# The Plateau–Rayleigh limit from the constrained second variation

A column of incompressible liquid has a constant surface tension $\gamma$. No gravity or other body force acts, and the surrounding gas exerts a uniform pressure. Except in Problem 6 the column is axisymmetric, with its surface at a distance $r(z)>0$ from the $z$ axis. A prime denotes $d/dz$. Over a length $L$ the free area and the volume are

$$A=2\pi\int_0^L r\sqrt{1+r'^2}\,dz,\qquad V=\pi\int_0^L r^2\,dz. \tag{1}$$

Two end conditions are considered. A *periodic* column has $r(z+L)=r(z)$. A *pinned* column, or bridge, wets two coaxial discs of radius $R$ up to their rims, so that $r(0)=r(L)=R$; the wetted discs add a constant to the energy. Perturbations are continuous and piecewise continuously differentiable.

At *fixed volume* the energy is $\gamma A$. At *fixed pressure* the column exchanges liquid with a reservoir whose pressure exceeds that of the gas by $p$. The reservoir does the work $p\,dV$, so the energy of column and reservoir together is

$$G=\gamma A-pV. \tag{2}$$

An equilibrium is called *stable* if the energy change of second order in the amplitude is positive for every nonzero admissible perturbation, and *unstable* if it is negative for at least one. The borderline case is called *marginal*.

## Problem 1. The cylinder as an equilibrium

Find the Euler–Lagrange equation for both kinds of control, and the pressure at which a cylinder of radius $R$ satisfies it.

**Solution.** At fixed pressure $G$ is stationary. At fixed volume the multiplier rule makes the same functional stationary, with $p$ now a Lagrange multiplier. The integrand of $G$ is $\mathcal F=2\pi\gamma r\sqrt{1+r'^2}-\pi p r^2$. The boundary term of the first variation vanishes for pinned ends and cancels for periodic ones. The equation $\partial\mathcal F/\partial r=(\partial\mathcal F/\partial r')'$, divided by $2\pi$, reads

$$\gamma\sqrt{1+r'^2}-pr=\gamma\left[\frac{r'^2}{\sqrt{1+r'^2}}+\frac{r\,r''}{(1+r'^2)^{3/2}}\right].$$

Collecting terms and dividing by $r$ gives the Young–Laplace equation

$$p=\gamma\left[\frac{1}{r\sqrt{1+r'^2}}-\frac{r''}{(1+r'^2)^{3/2}}\right]. \tag{3}$$

The constant $r=R$ solves it for $p=\gamma/R$, whatever the length. The first variation therefore sets no limit on $L$.

## Problem 2. The second variation and the constraint

Put $r=R+u(z)$. Show that one quadratic functional decides stability under both kinds of control, and identify the admissible perturbations for each.

**Solution.** With $p=\gamma/R$, equation (2) becomes $G/\gamma=A-V/R$. Since

$$r-\frac{r^2}{2R}=\frac R2-\frac{u^2}{2R},$$

the change from the cylinder is

$$\frac{\Delta G}{\gamma}=2\pi\int_0^L\left[(R+u)\left(\sqrt{1+u'^2}-1\right)-\frac{u^2}{2R}\right]dz.$$

The integrand has no term linear in $u$. For $u=\varepsilon\eta+O(\varepsilon^2)$, with a small amplitude $\varepsilon$ and a shape $\eta(z)$, the second-order part of $u$ thus does not enter at order $\varepsilon^2$:

$$\Delta G=\gamma\varepsilon^2Q[\eta]+O(\varepsilon^3),\qquad Q[\eta]=\frac{\pi}{R}\int_0^L\left(R^2\eta'^2-\eta^2\right)dz. \tag{4}$$

At fixed pressure every $\eta$ that obeys the end conditions is admissible.

At fixed volume $\Delta V=0$, so $\gamma\,\Delta A=\Delta G$ and $\Delta A=\varepsilon^2Q[\eta]+O(\varepsilon^3)$. The constraint itself is

$$2R\int_0^L u\,dz+\int_0^L u^2\,dz=0, \tag{5}$$

and at first order it requires

$$\int_0^L\eta\,dz=0. \tag{6}$$

Condition (6) is also sufficient. Choose a function $\chi$ that obeys the end conditions and has a nonzero integral, and set $u=\varepsilon\eta+b\chi$. At $\varepsilon=b=0$ the derivative of the left side of (5) with respect to $b$ is $2R\int\chi\,dz\neq0$. The implicit function theorem then supplies a solution

$$b=-\varepsilon^2\,\frac{\int\eta^2\,dz}{2R\int\chi\,dz}+O(\varepsilon^3).$$

Every shape of zero mean is therefore tangent to a family of columns of constant volume.

The origin of the negative term in $Q$ follows from expanding the area alone: $\Delta A=2\pi\int u\,dz+\pi R\int u'^2dz$ through second order. By (5) the first term equals $-(\pi/R)\int u^2dz$. It looks linear, but the constraint makes it quadratic and negative.

## Problem 3. The periodic column

(a) For $r=r_0+\varepsilon\cos kz$ with $k>0$, find the mean change of area per unit length when the volume equals that of the cylinder of radius $R$. (b) Decide the stability of the cylinder at fixed volume against all perturbations of period $L$.

**Solution.** (a) Average over one wavelength $\lambda=2\pi/k$. The volume per unit length is $\pi(r_0^2+\varepsilon^2/2)$, and equating it to $\pi R^2$ gives

$$r_0=\sqrt{R^2-\frac{\varepsilon^2}{2}}=R-\frac{\varepsilon^2}{4R}+O(\varepsilon^4).$$

In the area, $\sqrt{1+r'^2}=1+\tfrac12\varepsilon^2k^2\sin^2kz+O(\varepsilon^4)$. The averages of $\cos kz$ and of $\cos kz\,\sin^2kz$ vanish, and that of $\sin^2kz$ is $1/2$. Hence

$$\frac A\lambda=2\pi r_0\left(1+\frac{\varepsilon^2k^2}{4}\right)+O(\varepsilon^4)=2\pi R-\frac{\pi\varepsilon^2}{2R}+\frac{\pi R\,\varepsilon^2k^2}{2}+O(\varepsilon^4).$$

The first correction comes from the reduced mean radius and the second from the slope of the surface. Their sum is

$$\boxed{\;\frac{\Delta A}{\lambda}=\frac{\pi\varepsilon^2}{2R}\left(k^2R^2-1\right)+O(\varepsilon^4).\;} \tag{7}$$

The same quadratic term follows from (4) with $\eta=\cos kz$. The area decreases for $kR<1$: an infinite cylinder is unstable against every ripple of wavelength $\lambda>2\pi R$. This is the Plateau–Rayleigh limit.

(b) Condition (6) removes the constant term of the Fourier series, which leaves

$$\eta=\sum_{n\ge1}\left(a_n\cos k_nz+b_n\sin k_nz\right),\qquad k_n=\frac{2\pi n}{L}.$$

Because $\eta$ is continuous and periodic, integration by parts shows that the Fourier coefficients of $\eta'$ are those of the differentiated series. Parseval's theorem gives

$$Q=\frac{\pi L}{2R}\sum_{n\ge1}\left(k_n^2R^2-1\right)\left(a_n^2+b_n^2\right). \tag{8}$$

The smallest factor is that of $n=1$. The column is stable for $L<2\pi R$, marginal at $L=2\pi R$ and unstable for $L>2\pi R$.

## Problem 4. The pinned bridge

Find the range of lengths in which a cylindrical bridge is stable (a) at fixed pressure and (b) at fixed volume.

**Solution.** (a) Since $\eta(0)=\eta(L)=0$, the odd extension of $\eta$ is continuous and has period $2L$. Write $\eta=\sum_{n\ge1}c_n\sin(n\pi z/L)$. Parseval's theorem now gives

$$Q=\frac{\pi L}{2R}\sum_{n\ge1}\left(\frac{n^2\pi^2R^2}{L^2}-1\right)c_n^2. \tag{9}$$

The coefficients are unconstrained. All terms are positive for $L<\pi R$. For $L>\pi R$ the single bulge or neck $\sin(\pi z/L)$ makes $Q$ negative.

(b) The integral of $\sin(n\pi z/L)$ over the bridge is $2L/(n\pi)$ for odd $n$ and zero for even $n$, so (6) becomes

$$\sum_{n\ \mathrm{odd}}\frac{c_n}{n}=0.$$

This excludes the pure mode $n=1$ but admits mixtures that contain it. Deleting the first term of (9) would therefore not prove stability.

Use instead the extension of period $L$. It is continuous because $\eta(0)=\eta(L)$, and it has zero mean. Every admissible shape of the bridge is thus among the shapes of Problem 3(b), and (8) shows that $Q>0$ for $L<2\pi R$. Conversely, $\eta=\sin(2\pi z/L)$ is pinned, has zero mean and gives

$$Q=\frac{\pi L}{2R}\left(\frac{4\pi^2R^2}{L^2}-1\right),$$

which is negative for $L>2\pi R$. This mode moves liquid from one half of the bridge into the other. The ranges of stability are

$$\boxed{\;L<\pi R\ \ \text{at fixed pressure},\qquad L<2\pi R\ \ \text{at fixed volume}.\;} \tag{10}$$

At each limit the bridge is marginal, and beyond it unstable.

## Problem 5. Why the two limits differ

For $0<L<2\pi R$ and $L\neq\pi R$, find the linear response $\delta V$ of the equilibrium volume to a pressure change $\delta p$. Relate its sign to $Q$.

**Solution.** Linearising (3) about $r=R$ gives

$$R^2u''+u=-\frac{R^2\,\delta p}{\gamma}. \tag{11}$$

In the stated range the homogeneous equation has no nonzero pinned solution, so the response is unique. With $\xi=L/(2R)$ it is

$$u=\frac{R^2\,\delta p}{\gamma}\left[\frac{\cos\left((z-L/2)/R\right)}{\cos\xi}-1\right].$$

The first-order change of volume is

$$\delta V=2\pi R\int_0^L u\,dz=\frac{4\pi R^4}{\gamma}\,(\tan\xi-\xi)\,\delta p. \tag{12}$$

Integrating $Q$ by parts and using (11) yields

$$\gamma\,Q[u]=-\frac{\pi\gamma}{R}\int_0^L u\left(R^2u''+u\right)dz=\tfrac12\,\delta p\,\delta V.$$

For $L<\pi R$ we have $\xi<\pi/2$ and $\tan\xi>\xi$. The volume then rises with the pressure, and $Q[u]>0$. For $\pi R<L<2\pi R$ the tangent is negative, so $\delta V/\delta p<0$ and $Q[u]<0$. A bridge in this range that gains liquid has a lower equilibrium pressure than before, and the reservoir drives more liquid into it. Because this shape has $\delta V\neq0$, it violates (6) and is not available to a closed bridge.

## Problem 6. Perturbations without axial symmetry

Show that a dependence of the radius on the azimuth $\theta$ changes none of these limits.

**Solution.** For a surface $r(\theta,z)$, with subscripts denoting partial derivatives,

$$A=\iint\sqrt{r^2\left(1+r_z^2\right)+r_\theta^2}\;d\theta\,dz,\qquad V=\frac12\iint r^2\,d\theta\,dz.$$

Expanding $A-V/R$ with $r=R+\varepsilon\eta$ gives the coefficient of $\varepsilon^2$ as

$$Q=\frac{1}{2R}\iint\left(R^2\eta_z^2+\eta_\theta^2-\eta^2\right)d\theta\,dz.$$

The azimuthal harmonics are orthogonal and contribute separately. The harmonic $m=0$ reproduces (4). A harmonic $g(z)\cos m\theta$ or $g(z)\sin m\theta$ with $m\ge1$ leaves the volume unchanged at first order and contributes

$$\frac{\pi}{2R}\int_0^L\left[R^2g'^2+\left(m^2-1\right)g^2\right]dz\ge0.$$

For nonzero $g$, equality requires $m=1$ and constant $g$. This is a rigid sideways displacement, which pinning forbids and which leaves the area of a periodic column unchanged. The limits are therefore set by the axisymmetric perturbations.

## Problem 7. The fastest-growing ripple

Let the infinite column have density $\rho$ and move without viscosity or vorticity, and let the gas have no inertia. Find the equation of motion for a small amplitude $\varepsilon(t)$ in Problem 3(a), and the wavelength that grows fastest.

**Solution.** Let $s$ be the distance from the axis and $x=kR$. The velocity is $\nabla\phi$, with $\nabla^2\phi=0$. The solution proportional to $\cos kz$ that is regular on the axis contains the modified Bessel function $I_0(ks)$, whose derivative is $kI_1(ks)$. The change of $r_0$ is of second order, so the linear kinematic condition is $\partial\phi/\partial s=\dot\varepsilon\cos kz$ at $s=R$, where a dot denotes $d/dt$. Hence

$$\phi=\dot\varepsilon\,\frac{I_0(ks)}{k\,I_1(x)}\cos kz.$$

Green's first identity turns the kinetic energy into an integral over the free surface, since the contributions of the two ends of a wavelength cancel. Per unit length, with angle brackets for the average over $z$,

$$T=\frac\rho2\,2\pi R\left\langle\phi\,\frac{\partial\phi}{\partial s}\right\rangle_{s=R}=\frac{\pi\rho R^2}{2}\,\frac{I_0(x)}{x\,I_1(x)}\,\dot\varepsilon^2.$$

The potential energy per unit length is $\gamma$ times (7), namely $W=\pi\gamma\varepsilon^2(x^2-1)/(2R)$. Lagrange's equation for $T-W$ is $\ddot\varepsilon=\sigma^2\varepsilon$, with

$$\sigma^2=\frac{1}{\tau^2}\,x\left(1-x^2\right)\frac{I_1(x)}{I_0(x)},\qquad\tau=\sqrt{\frac{\rho R^3}{\gamma}}. \tag{13}$$

Both Bessel functions are positive for $x>0$, so the sign of $\sigma^2$ is opposite to that of the second variation. A ripple released from rest with amplitude $\varepsilon_0$ grows as $\varepsilon_0\cosh\sigma t$ for $x<1$ and oscillates as $\varepsilon_0\cos|\sigma|t$ for $x>1$.

The growth rate vanishes at $x=0$ and at $x=1$ and has its maximum between them. The ratio $w=I_1/I_0$ obeys $dw/dx=1-w/x-w^2$, so the condition $d\sigma^2/dx=0$ becomes

$$\left(1-x^2\right)\left(1-w^2\right)=2xw.$$

Its numerical root is $x_*$ = 0.697. There $\sigma_*\tau$ = 0.343, and the wavelength is $\lambda_*$ = 9.01 $R$.

The reduced wavenumber $x=kR$ alone determines $\sigma^2\tau^2$, so the plot of (13) holds for every radius, density and surface tension. The curve rises from zero to its maximum of 0.118 at $x_*$ and then falls through zero at the Plateau–Rayleigh limit $x=1$. Ripples to the left of this limit grow, while those to the right have $\sigma^2<0$ and oscillate.

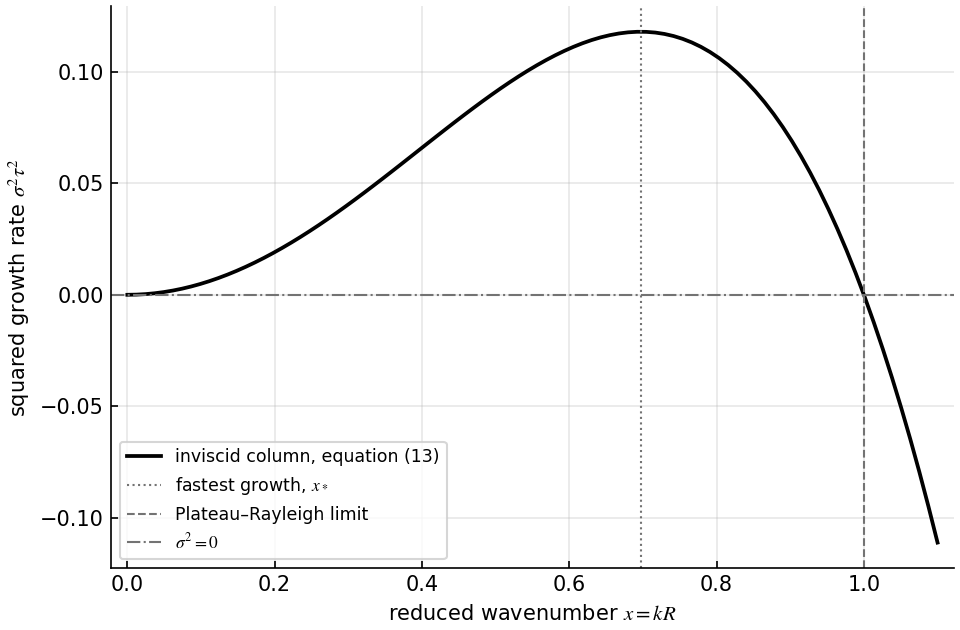

## Problem 8. A molten tin jet in a droplet generator

A generator emits a jet of molten tin of radius $R$ = 10 µm at a speed $U$ = 30 m/s. Represent the tin by the inviscid model liquid of Problem 7, with an assumed surface tension of 0.5 N/m and an assumed density of 7000 kg/m³. A drive of frequency $f$ imprints a ripple of assumed relative amplitude $\varepsilon_0/R$ = 0.001. The results below are those of this model, which has three further premises:

- In the frame of the liquid the ripple starts from rest at the nozzle and evolves as on an infinite cylinder.
- Breakup is defined as the instant at which the linear growth law, extrapolated, gives $\varepsilon=R$.
- Each wavelength becomes one spherical drop.

(a) Find the range of frequencies at which the ripple grows. (b) Find the frequency of shortest breakup length, that length and the drop diameter. (c) Examine drives at 200 kHz and 600 kHz. (d) Find the longest stable cylindrical bridge of the same radius, at rest between the nozzle rim and a disc.

**Solution.** (a) The jet advances by $\lambda=U/f$ in one period, so $x=2\pi fR/U$. By (7) the ripple lowers the area when $\lambda$ exceeds $2\pi R$ = 62.8 µm. It therefore grows for

$$f<f_c=\frac{U}{2\pi R},$$

with $f_c$ = 477 kHz. This cutoff contains neither $\gamma$ nor $\rho$.

(b) Setting $\varepsilon_0\cosh\sigma t=R$ gives the breakup length, and conservation of volume, $\pi d^3/6=\pi R^2\lambda$, gives the drop diameter:

$$\ell=\frac U\sigma\,\operatorname{arcosh}\frac{R}{\varepsilon_0},\qquad d=\left(6R^2\lambda\right)^{1/3}. \tag{14}$$

At fixed $\varepsilon_0$ the length is shortest where $\sigma$ is largest, at $f_*=x_*f_c$ = 333 kHz. The capillary time is $\tau$ = 3.74 µs, and $1/\sigma_*$ = 10.9 µs. The jet breaks at $\ell$ = 2.49 mm into drops of diameter 37.8 µm, spaced by $\lambda_*$ = 90.1 µm.

(c) At 200 kHz, $x$ = 0.419, which is below 1. Equations (13) and (14) give $\ell$ = 3.21 mm and $d$ = 44.8 µm. The drops are larger and form farther from the nozzle than at $f_*$.

At 600 kHz, $x$ = 1.26, which is above 1. The ripple oscillates with a period of 37.9 µs and does not grow. Yet drops of this spacing would have less area than the jet. By (14), the ratio of the area of one drop to that of one wavelength of the cylinder is

$$\frac{\pi d^2}{2\pi R\lambda}=\left(\frac{9R}{2\lambda}\right)^{1/3},$$

which is below 1 for $\lambda>9R/2$. Here $\lambda$ = 50 µm and the ratio is 0.965. Throughout the interval $9R/2<\lambda<2\pi R$ the row of drops has the lower energy, while the second variation at that period is positive. The cutoff of the drive is thus set by the second variation, and a comparison of the initial and final areas would place it too high.

(d) By (10), a bridge that communicates with a reservoir held at the excess pressure $\gamma/R$ = 50 kPa is stable for lengths below $\pi R$ = 31.4 µm. With the supply closed, so that its volume is fixed, it is stable for lengths below $2\pi R$ = 62.8 µm, the wavelength above which a ripple on the free jet grows.